# Forward and reverse current: two MOSFETs that act as one

Two silicon nMOSFETs in series share one gate and one well. Their channel lengths are $L_1=$ 1 µm and $L_2=$ 4 µm, and both have width $W=$ 10 µm. The task is to find their current, the voltage of the node between them, and the way an extra current fed into that node divides.

## Premises and conventions

All voltages are measured from the well. The channel voltage $V$ is the electron quasi-Fermi potential relative to the well; it equals $V_S$ at the source and $V_D$ at the drain. The coordinate $x$ runs from source to drain, and $I_D$ is positive when conventional current enters the drain and leaves the source.

The channel is long and laterally uniform. Its inversion charge per area, $Q_i$, and its mobility, $\mu$, depend on position through $V$ alone at a given gate voltage $V_G$. The current is steady, and no current leaves the channel between its ends. Drift and diffusion together then give

$$I_D=W\mu|Q_i|\frac{dV}{dx}.$$

## The general statement

Integrating over the channel length $L$, with $I_D$ constant, gives

$$I_D=\frac WL\int_{V_S}^{V_D}\mu|Q_i|\,dV.$$

Let the following integral converge:

$$F(V_G,V)=\int_V^\infty \mu(V_G,U)\,|Q_i(V_G,U)|\,dU.$$

The current is then a difference of two terms:

$$I_D=\underbrace{\frac WL F(V_G,V_S)}_{\text{forward}}-\underbrace{\frac WL F(V_G,V_D)}_{\text{reverse}}.$$

At fixed $V_G$, the forward term depends on the source voltage and the reverse term on the drain voltage. Since $\partial F/\partial V=-\mu|Q_i|$, the source and drain transconductances are

$$g_{ms}\equiv-\frac{\partial I_D}{\partial V_S}=\frac WL\,\mu|Q_i|\Big|_{V_S},\qquad
g_{md}\equiv\frac{\partial I_D}{\partial V_D}=\frac WL\,\mu|Q_i|\Big|_{V_D}.$$

## The smallest circuit: one internal node

Device 1 lies between the source terminal and node X, and device 2 between X and the drain terminal. Both have the same $F$, because they share the gate voltage, the well and the channel properties. The node region has a single voltage $V_X$. Write $K_j=W_j/L_j$, and $F_S$, $F_X$, $F_D$ for $F$ at the three voltages.

Let an external current $I_{in}$ enter X. The device currents, both counted toward the source, are

$$I_1=K_1(F_S-F_X),\qquad I_2=K_2(F_X-F_D),\qquad I_1=I_2+I_{in}.$$

These equations are linear in $F_X$:

$$F_X=\frac{K_1F_S+K_2F_D-I_{in}}{K_1+K_2}.$$

Substitution gives

$$I_1=I_0+\frac{K_1}{K_1+K_2}I_{in},\qquad
I_2=I_0-\frac{K_2}{K_1+K_2}I_{in},$$

$$I_0=\frac{K_1K_2}{K_1+K_2}(F_S-F_D).$$

With equal widths, $K_1K_2/(K_1+K_2)=W/(L_1+L_2)$. Without injection, the pair therefore carries the current of one device of length $L_1+L_2$. With unequal widths, the ratios $L_j/W_j$ add. The injected current changes the two device currents by amounts in the ratio $K_1:K_2$, even though each device is nonlinear in voltage.

## A charge law with a closed solution

Take a model channel with constant mobility and the assumed charge law

$$|Q_i|=2nC_{ox}U_T\,q,\qquad 2q+\ln q=\frac{V_P-V}{U_T},\qquad U_T=\frac{k_BT}{e}.$$

Here $e$ is the elementary charge, $n$ a constant slope factor, $C_{ox}$ the gate capacitance per area, and $V_P$ a pinch-off voltage set by $V_G$. The left side of the second equation increases with $q$, so each $V$ has one $q$:

$$q=\tfrac12\,\mathcal W\!\left(2e^{(V_P-V)/U_T}\right),$$

where $\mathcal W$ is the principal Lambert function. As $V\to\infty$, $q\to0$. With $dV=-U_T(2+1/q)\,dq$, the integral becomes

$$F=J_0\int_0^q(2z+1)\,dz=J_0(q^2+q),\qquad J_0=2n\mu C_{ox}U_T^2.$$

The inverse is also closed. With $f=F/J_0$,

$$q=\frac{\sqrt{1+4f}-1}{2},\qquad V=V_P-U_T(2q+\ln q).$$

## Numbers for the pair

The temperature is 300 K, with $V_S=$ 0.1 V and $V_D=$ 0.7 V. The assumed model parameters are $V_P=$ 0.9 V, $n=$ 1.2, $\mu=$ 400 cm²/(V s), and a gate insulator of relative permittivity 3.9 and thickness 5 nm. The capacitance is the permittivity divided by the thickness.

1. **End charges.** The charge law gives $q_S=$ 14.1 and $q_D=$ 3.28, hence $f_S=$ 214 and $f_D=$ 14.0.
2. **Series current.** For the total length of 5 µm, the forward term is 190 µA and the reverse term 12.4 µA. Their difference is $I_0=$ 178 µA.
3. **Internal node.** Without injection, $f_X=(4f_S+f_D)/5=$ 174. The inverse formulas give $q_X=$ 12.7 and $V_X=$ 0.177 V.

Device 1 has one fifth of the length and takes one fifth of the drop in $F$. It takes less than one fifth of the voltage: a linear voltage profile would put X at 0.220 V. The reason is that $\mu|Q_i|$ falls as $V$ rises, which makes $F$ convex.

The channel voltage $V$ is varied in the plot of $(W/L)F$, with constant mobility, $L=L_1+L_2=$ 5 µm, $W=$ 10 µm, $V_P=$ 0.9 V and a temperature of 300 K held fixed. The height of the curve at $V_S$ is the forward term and its height at $V_D$ the reverse term, so the drop between them is the current $I_0$. The curve is steepest on the source side, and the short step from $V_S$ to $V_X$ already covers one fifth of that drop.

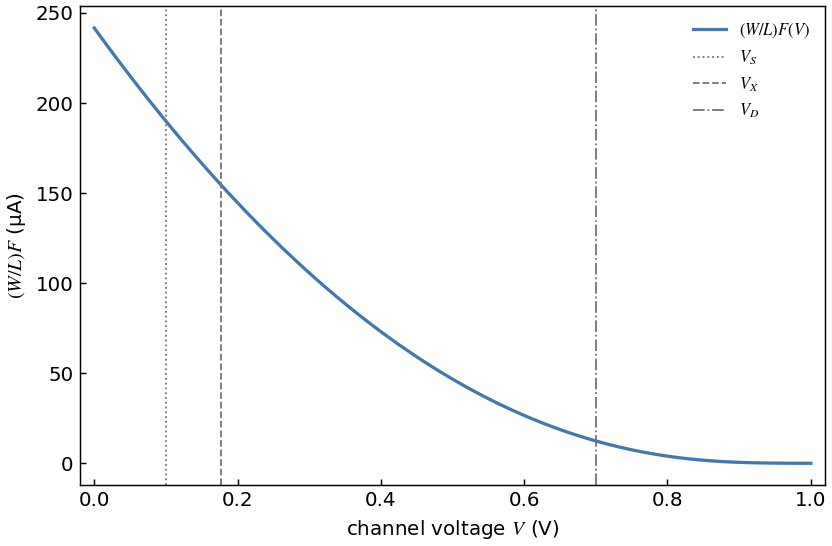

**Transconductances.** The pair has $g_{ms}=$ 485 µA/V and $g_{md}=$ 112 µA/V. The small-signal circuit confirms the first value. A change of $V_S$ at fixed $V_D$ also moves X, and eliminating that movement gives

$$g_{ms}=\frac{g_{ms1}\,g_{ms2}}{g_{ms2}+g_{md1}}.$$

Both $g_{ms2}$ and $g_{md1}$ are proportional to the charge at X, so this charge cancels. What remains is $K_1K_2/(K_1+K_2)$ times $\mu|Q_i|$ at the source.

**Current division.** Now inject $I_{in}=$ 100 µA into X with the terminal voltages held. Since $K_1:K_2=4:1$, device 1 gains four fifths of the injected current and device 2 loses one fifth:

- $I_1=$ 258 µA
- $I_2=$ 158 µA

The node moves to $V_X=$ 0.215 V. A solution in this model requires $F_X>0$, or $I_{in}<K_1F_S+K_2F_D$, which is 965 µA here.

## Comparison with the general statement

The general statement also allows the mobility to vary along the channel through $V$. Replace the constant $\mu$ by $\mu/(1+\theta q)$, with assumed $\theta=$ 0.05. Since $q$ is fixed by $V_G$ and $V$, the premise still holds, and

$$\frac{F}{J_0}=\int_0^q\frac{2z+1}{1+\theta z}\,dz=\frac{2q}{\theta}+\frac{\theta-2}{\theta^2}\ln(1+\theta q).$$

The node now follows from a numerical root of $I_1=I_2$, without injection. The table compares the separate device currents with that of the single long device.

| Quantity | Constant mobility | Local mobility |
|---|---:|---:|
| $V_X$ (V) | 0.177 | 0.188 |
| Current in device 1 (µA) | 178 | 120 |
| Current in device 2 (µA) | 178 | 120 |
| Single device, length $L_1+L_2$ (µA) | 178 | 120 |

The mobility law changes $F$ and the current, but the lengths still add. The division of an injected current also stays at four fifths to one fifth, because its derivation used the common $F$ and not its form.